# Magic angles of alternating-twist graphite and its multilayers

## Statement

Stack $n\ge 2$ graphene layers, numbered $l=1,\dots,n$ at spacing $d$. Odd layers are rotated by $+\theta/2$ and even layers by $-\theta/2$, so neighbours differ by the twist $\theta$. Layers of equal parity lie directly above one another. Let $w$ be the interlayer coupling energy, and let $\theta_{\rm TBG}$ be a magic angle of the twisted bilayer with the same $w$ and the same Dirac velocity $v$.

**Finite stack.** The Hamiltonian splits into $\lfloor n/2\rfloor$ independent twisted bilayers with couplings $\lambda_k w$, where

$$\lambda_k=2\cos\frac{\pi k}{n+1},\qquad k=1,\dots,\lfloor n/2\rfloor .$$

For odd $n$ one uncoupled Dirac cone is added. Sector $k$ is magic at

$$\theta_k=2\cos\!\Big(\frac{\pi k}{n+1}\Big)\,\theta_{\rm TBG},$$

to leading order in small angles. The angle $\theta_1$ tends to $2\theta_{\rm TBG}$ as $n\to\infty$.

**Bulk crystal.** The crystal repeats after two layer spacings along the stacking axis. Each wave number $k_z$ with $-\pi/2d<k_z\le\pi/2d$ carries one twisted bilayer with coupling $2w\cos(k_zd)$. It is magic at

$$\theta(k_z)=2\cos(k_zd)\,\theta_{\rm TBG}.$$

At a fixed twist $0<\theta\le 2\theta_{\rm TBG}$ the magic condition therefore holds on the planes

$$k_z=\pm k_*,\qquad k_*=\frac1d\arccos\frac{\theta}{2\theta_{\rm TBG}} .$$

## Model and conventions

The description is the continuum model of one valley, with rigid layers, no electron interaction, equal potentials on all layers, and tunnelling between neighbouring layers. Momenta in each layer are measured from that layer's own Dirac point. The rotation of the sublattice matrices by $\pm\theta/2$ is dropped, so every layer has the same operator

$$h=-i\hbar v\,\boldsymbol\sigma\cdot\nabla .$$

Tunnelling from an even layer into an odd neighbour is

$$T(\mathbf r)=\sum_{j=1}^{3}T_j\,e^{-i\mathbf q_j\cdot\mathbf r},\qquad T_j=w(\kappa+\boldsymbol\sigma\cdot\mathbf n_j).$$

Here $\mathbf n_1=(1,0)$, and $\mathbf n_2,\mathbf n_3$ follow by rotations through $2\pi/3$ and $4\pi/3$. The vector $\mathbf q_j$ is $k_\theta\mathbf n_j$ rotated by $-\pi/2$, with

$$k_\theta=2\sin(\theta/2)\,K,\qquad K=\frac{4\pi}{3a},$$

where $a$ is the graphene lattice constant. The number $\kappa$ is the ratio of the sublattice-diagonal to the off-diagonal coupling and is held fixed. The operator $T$ is taken to be the same for the neighbour above and the neighbour below. Thus

$$(H\psi)_l=h\psi_l+\begin{cases}T(\psi_{l-1}+\psi_{l+1}), & l\ \text{odd}\\ T^\dagger(\psi_{l-1}+\psi_{l+1}), & l\ \text{even}\end{cases}$$

with $\psi_0=\psi_{n+1}=0$ in the finite stack. The bilayer with coupling $\lambda w$ is

$$\mathcal B(\lambda)=\begin{pmatrix}h&\lambda T\\ \lambda T^\dagger&h\end{pmatrix}.$$

A twist is called magic when the Dirac velocity at the moiré corner vanishes.

## First derivation: singular values of the layer chain

**The coupling matrix.** Collect the $n_o=\lceil n/2\rceil$ odd layers and the $n_e=\lfloor n/2\rfloor$ even layers. Let $W$ be the $n_o\times n_e$ matrix whose entry is 1 when odd layer $2i-1$ and even layer $2j$ are neighbours, and 0 otherwise. Then

$$H=\begin{pmatrix}\mathbb 1\otimes h& W\otimes T\\ W^{T}\otimes T^\dagger&\mathbb 1\otimes h\end{pmatrix}.$$

**Its singular vectors.** Put $\varphi_k=\pi k/(n+1)$ and $s_l=\sin(\varphi_kl)$. The addition theorem gives

$$s_{l-1}+s_{l+1}=2\cos\varphi_k\;s_l ,$$

and $s_0=s_{n+1}=0$ meets the end conditions. Let $u_k$ contain the values $s_l$ on odd layers and $v_k$ those on even layers, both multiplied by $2/\sqrt{n+1}$. The relation above reads

$$Wv_k=\lambda_ku_k,\qquad W^Tu_k=\lambda_kv_k .$$

For $1\le k\le n_e$ the angle $\varphi_k$ lies between 0 and $\pi/2$, so the $\lambda_k$ are positive and distinct.

The $v_k$ are eigenvectors of the symmetric matrix $W^TW$ with distinct eigenvalues $\lambda_k^2$. They are therefore orthogonal, and there are $n_e$ of them, so they span the even-layer space. The same argument with $WW^T$ makes the $u_k$ orthogonal. From $\lambda_k|u_k|^2=u_k^TWv_k=\lambda_k|v_k|^2$ both have equal length. Since $\sum_{l=1}^n s_l^2=(n+1)/2$, that length is 1.

For even $n$ the $u_k$ span the odd-layer space. For odd $n$ one direction remains. It is $u_0$, with entries proportional to $\sin(\pi l/2)$ on odd layers, and it obeys $W^Tu_0=0$. Hence

$$W=\sum_{k=1}^{n_e}\lambda_k\,u_kv_k^T .$$

**Decoupling.** Use $u_k$ and $v_k$ as new layer bases. This change is unitary and leaves $\mathbb 1\otimes h$ unchanged, because $h$ is the same in all layers of one parity. The result is

$$H\;\cong\;\bigoplus_{k=1}^{n_e}\mathcal B(\lambda_k)\;\oplus\;\big(h\ \text{if } n \text{ is odd}\big).$$

**The crystal.** For the infinite stack replace the sines by plane waves: $\psi_l=e^{ik_zdl}\Phi$ on odd layers and $\psi_l=e^{ik_zdl}\chi$ on even layers. Layers of equal parity are two spacings apart, so an interval of length $\pi/d$ in $k_z$ contains each plane wave once. The sum over the two neighbours gives $e^{ik_zd}+e^{-ik_zd}$, and the pair $(\Phi,\chi)$ obeys $\mathcal B(2\cos k_zd)$. At $k_z=\pi/2d$ the coupling vanishes and the two layers of the cell keep free Dirac cones.

**Magic angles.** Measure length in $1/k_\theta$, so that $\mathbf x=k_\theta\mathbf r$, and energy in $\hbar vk_\theta$. The diagonal blocks of $\mathcal B(\lambda)$ become $-i\boldsymbol\sigma\cdot\nabla_x$, and the coupling becomes

$$\lambda\alpha\sum_j(\kappa+\boldsymbol\sigma\cdot\mathbf n_j)\,e^{-i\hat{\mathbf q}_j\cdot\mathbf x},\qquad \alpha=\frac{w}{\hbar vk_\theta}.$$

Twist and coupling enter through the product $\lambda\alpha$. If the bilayer with $\lambda=1$ is magic at $\alpha=\alpha_*$, the sector is magic at $\lambda\alpha=\alpha_*$, which means

$$\sin\frac{\theta}{2}=\lambda\sin\frac{\theta_{\rm TBG}}{2}.$$

To leading order in small angles this is $\theta=\lambda\,\theta_{\rm TBG}$. Inserting $\lambda_k$ or $2\cos k_zd$ gives the stated results. $\blacksquare$

## Second derivation: counting walks between layers

This route keeps the original layers and expands the Green operator in the number of interlayer hops.

**Expansion.** Let $g=(z-h)^{-1}$ with $z$ not real, and let $G_l(z)$ be the diagonal element of $(z-H)^{-1}$ on an odd layer $l$. Each term of the expansion in $T$ belongs to a closed walk on the layers that starts and ends at $l$. A walk of $2\mu$ steps alternates between odd and even layers, so all such walks contribute the same operator:

$$G_l=\sum_{\mu\ge0}N_l(2\mu)\,B_\mu,\qquad B_\mu=g\,(T\,g\,T^\dagger g)^\mu ,$$

where $N_l(2\mu)$ is the number of closed walks. On even layers $T$ and $T^\dagger$ change places. In the bilayer $\mathcal B(\lambda)$ there is one walk for each $\mu$, with weight $\lambda^{2\mu}$, so its corresponding element is

$$G^{(\lambda)}=\sum_{\mu\ge0}\lambda^{2\mu}B_\mu .$$

Let $\tau$ be the norm of $T$. Since $\|g\|\le1/|{\rm Im}\,z|$ and $N_l(2\mu)\le2^{2\mu}$, the series converge for $|{\rm Im}\,z|>2\tau$ and $|\lambda|\le2$.

**Walks in the crystal.** A closed walk has $\mu$ steps up and $\mu$ down. Their number is the constant term of $(e^{i\varphi}+e^{-i\varphi})^{2\mu}$:

$$N(2\mu)=\binom{2\mu}{\mu}=\frac1\pi\int_{-\pi/2}^{\pi/2}(2\cos\varphi)^{2\mu}\,d\varphi .$$

With $\varphi=k_zd$ the series for $G_l$ becomes

$$G_l=\frac d\pi\int_{-\pi/2d}^{\pi/2d}G^{(2\cos k_zd)}\,dk_z .$$

Each layer thus has the spectral density of bilayers with coupling $2w\cos k_zd$, spread uniformly over the zone.

**Walks in the finite stack.** Put $N=n+1$. Walks must avoid the positions 0 and $N$. Place positive sources at $l+2jN$ and negative ones at $-l+2jN$ for all integers $j$. The signed count obeys the step rule, vanishes at 0 and $N$ by antisymmetry, and starts inside the stack from $l$ alone. It is therefore the required count:

$$N_l(2\mu)=\sum_j\left[\binom{2\mu}{\mu+jN}-\binom{2\mu}{\mu-l+jN}\right].$$

Averaging $(1+\omega^k)^{2\mu}\omega^{-k(\mu+r)}$ over $k=0,\dots,N-1$ with $\omega=e^{2\pi i/N}$ selects every $N$-th binomial coefficient:

$$\sum_j\binom{2\mu}{\mu+r+jN}=\frac1N\sum_{k=0}^{N-1}\Big(2\cos\frac{\pi k}N\Big)^{2\mu}\cos\frac{2\pi kr}N .$$

Taking $r=0$ and $r=-l$ and subtracting,

$$N_l(2\mu)=\frac2{n+1}\sum_{k=1}^{n}\sin^2\!\Big(\frac{\pi kl}{n+1}\Big)\Big(2\cos\frac{\pi k}{n+1}\Big)^{2\mu}.$$

The terms $k$ and $n+1-k$ are equal. Resumming the series gives

$$G_l=\sum_{k=1}^{\lfloor n/2\rfloor}\frac4{n+1}\sin^2\!\Big(\frac{\pi kl}{n+1}\Big)G^{(\lambda_k)}+\Big[\frac{2}{n+1}\sin^2\frac{\pi l}2\;g\Big]_{n\ \rm odd}.$$

Both sides are analytic in each open half-plane of $z$, so the equality extends to all non-real $z$.

**Reading the spectrum.** By geometric series, $\sum_l\sin^2(\pi kl/(n+1))=(n+1)/4$ over odd $l$, and equally over even $l$, for $1\le k\le\lfloor n/2\rfloor$. Summed over layers, each $\mathcal B(\lambda_k)$ therefore enters with total weight 1 on both of its blocks. For odd $n$ the free term has total weight 1 on the odd layers and 0 on the even ones.

At fixed moiré momentum the levels are discrete, and the trace of the residue of the Green operator at a level is its multiplicity. The stack thus has the levels of all $\mathcal B(\lambda_k)$, plus one Dirac cone for odd $n$, with the same multiplicities. Self-adjoint operators with equal discrete spectra and multiplicities are unitarily equivalent, which is the decoupling.

**Magic angles.** Set $z=\hbar vk_\theta\zeta$ and measure lengths in $1/k_\theta$. Each $g$ supplies a factor $1/(\hbar vk_\theta)$ and each $T$ a factor $w$, so

$$\lambda^{2\mu}B_\mu=\frac{(\lambda\alpha)^{2\mu}}{\hbar vk_\theta}\,b_\mu(\zeta),$$

where $b_\mu$ contains neither $w$ nor $\theta$. The levels in units of $\hbar vk_\theta$ depend on $\lambda\alpha$, and the velocity vanishes when $\lambda w/\sin(\theta/2)$ equals $w/\sin(\theta_{\rm TBG}/2)$. For small angles, $\theta=\lambda\theta_{\rm TBG}$. The couplings found by counting then give the stated angles. $\blacksquare$

## A numerical case

**Bilayer angle from the first shell.** Set $\kappa=1$ and keep the amplitude $\Phi$ at momentum $\mathbf p$ in the odd-layer component, with the three amplitudes $\chi_j$ at $\mathbf p+\mathbf q_j$ in the even one. Write $h_j=\hbar v\,\boldsymbol\sigma\cdot\mathbf q_j$. At $\mathbf p=0$ and zero energy, $\chi_j=-\lambda h_j^{-1}T_j\Phi$. Because $\mathbf q_j\perp\mathbf n_j$, the matrices $\boldsymbol\sigma\cdot\mathbf q_j$ and $\boldsymbol\sigma\cdot\mathbf n_j$ anticommute, and

$$T_jh_j^{-1}T_j\propto(\boldsymbol\sigma\cdot\mathbf q_j)(1-\boldsymbol\sigma\cdot\mathbf n_j)(1+\boldsymbol\sigma\cdot\mathbf n_j)=0 .$$

Every $\Phi$ is therefore allowed, which gives a zero-energy doublet. Its norm is $(1+6\lambda^2\alpha^2)|\Phi|^2$, since $\sum_jT_j^2=6w^2$. To first order in $\mathbf p$, the three even amplitudes add

$$\lambda^2\sum_jT_jh_j^{-1}(\hbar v\,\boldsymbol\sigma\cdot\mathbf p)h_j^{-1}T_j=-2\lambda^2\alpha^2\hbar v\sum_j(\mathbf p\cdot\mathbf n_j)(1+\boldsymbol\sigma\cdot\mathbf n_j)=-3\lambda^2\alpha^2\,\hbar v\,\boldsymbol\sigma\cdot\mathbf p .$$

The velocity in this truncation is

$$\frac{v_*}{v}=\frac{1-3\lambda^2\alpha^2}{1+6\lambda^2\alpha^2},$$

which vanishes at $\lambda\alpha=1/\sqrt3$. For $\lambda=1$ this gives $\sin(\theta_{\rm TBG}/2)=\sqrt3\,w/(2\hbar vK)$.

**Values.** The compiled lattice constant of graphite is $a=$ 2.461 Å (Wikipedia). Assumed model parameters are $v=$ 10⁶ m/s and $w=$ 110 meV. The spacing is assumed to be half the compiled $c=$ 6.7076 Å of AB graphite (Lebedeva 2016), so $d=$ 0.335 nm. The model bilayer then has $\theta_{\rm TBG}=$ 0.974°.

| System | Sector | $\lambda$ | Magic angle (degrees) |
|---|---|---|---|
| $n=2$ | $k=1$ | 1.00 | 0.974 |
| $n=3$ | $k=1$ | 1.41 | 1.38 |
| $n=4$ | $k=1$ | 1.62 | 1.58 |
| $n=4$ | $k=2$ | 0.618 | 0.602 |
| $n=5$ | $k=1$ | 1.73 | 1.69 |
| $n=5$ | $k=2$ | 1.00 | 0.974 |
| crystal | $k_z=0$ | 2.00 | 1.95 |

In the model crystal with a twist of 1.5°, the magic planes lie at $k_*=$ 2.06 per nm, inside the zone boundary $\pi/2d=$ 4.68 per nm. The coupling falls as $|k_z|$ grows, so $v_*$ is negative for $|k_z|<k_*$ and positive for $|k_z|>k_*$.

How are the magic angles of finite stacks related to those of the crystal? The plot shows the small-angle results for $w=$ 110 meV and $v=$ 10⁶ m/s, with the crystal as a curve over $k_zd/\pi$ and the stacks with $n=2$, 3 and 4 as points at $k/(n+1)$. All the points lie on the crystal's curve, which meets the line of the 1.5° twist at $k_z=k_*$.

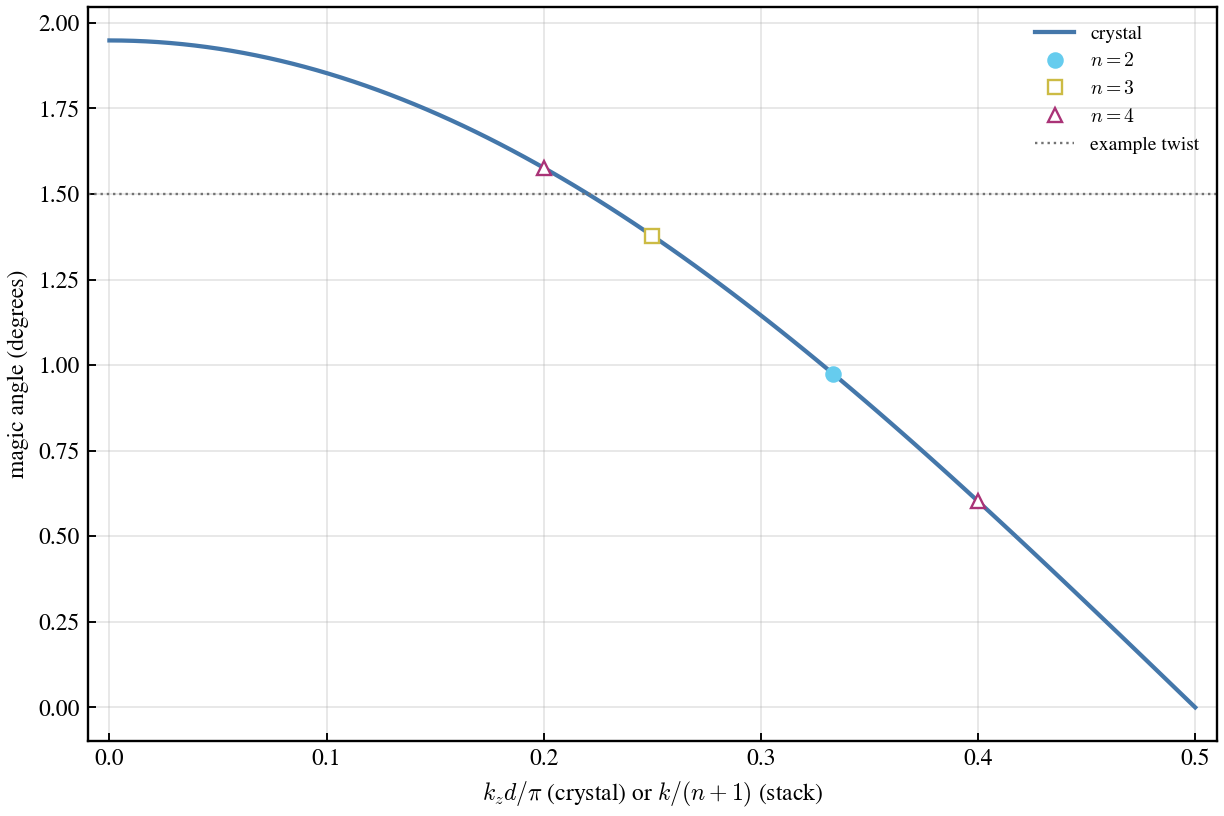

## What each route assumes

**Both routes** use the continuum model stated above: equal $h$ on layers of one parity, neighbour tunnelling with the same $T$ on both sides of a layer, fixed $\kappa$, and dropped sublattice rotation. The linear relation between angle and coupling also needs small angles.

**The singular-value route** assumes that the layer bases can be rotated separately for odd and even layers, which the equality of $h$ within each parity permits. It yields the sector wave functions $u_k$ and $v_k$, and it needs neither a convergent expansion in $T$ nor a discrete spectrum.

**The walk-counting route** assumes a self-adjoint $h$ and a bounded $T$, so that the hop expansion converges for large $|{\rm Im}\,z|$ and can be continued. For the finite stack it also uses discrete levels at fixed moiré momentum. It yields the weight of each sector on each layer without a change of layer basis.

**The numerical case** adds the first-shell truncation, $\kappa=1$, and the assumed $v$, $w$ and $d$. The ratios $\theta_k/\theta_{\rm TBG}$ do not depend on these additions.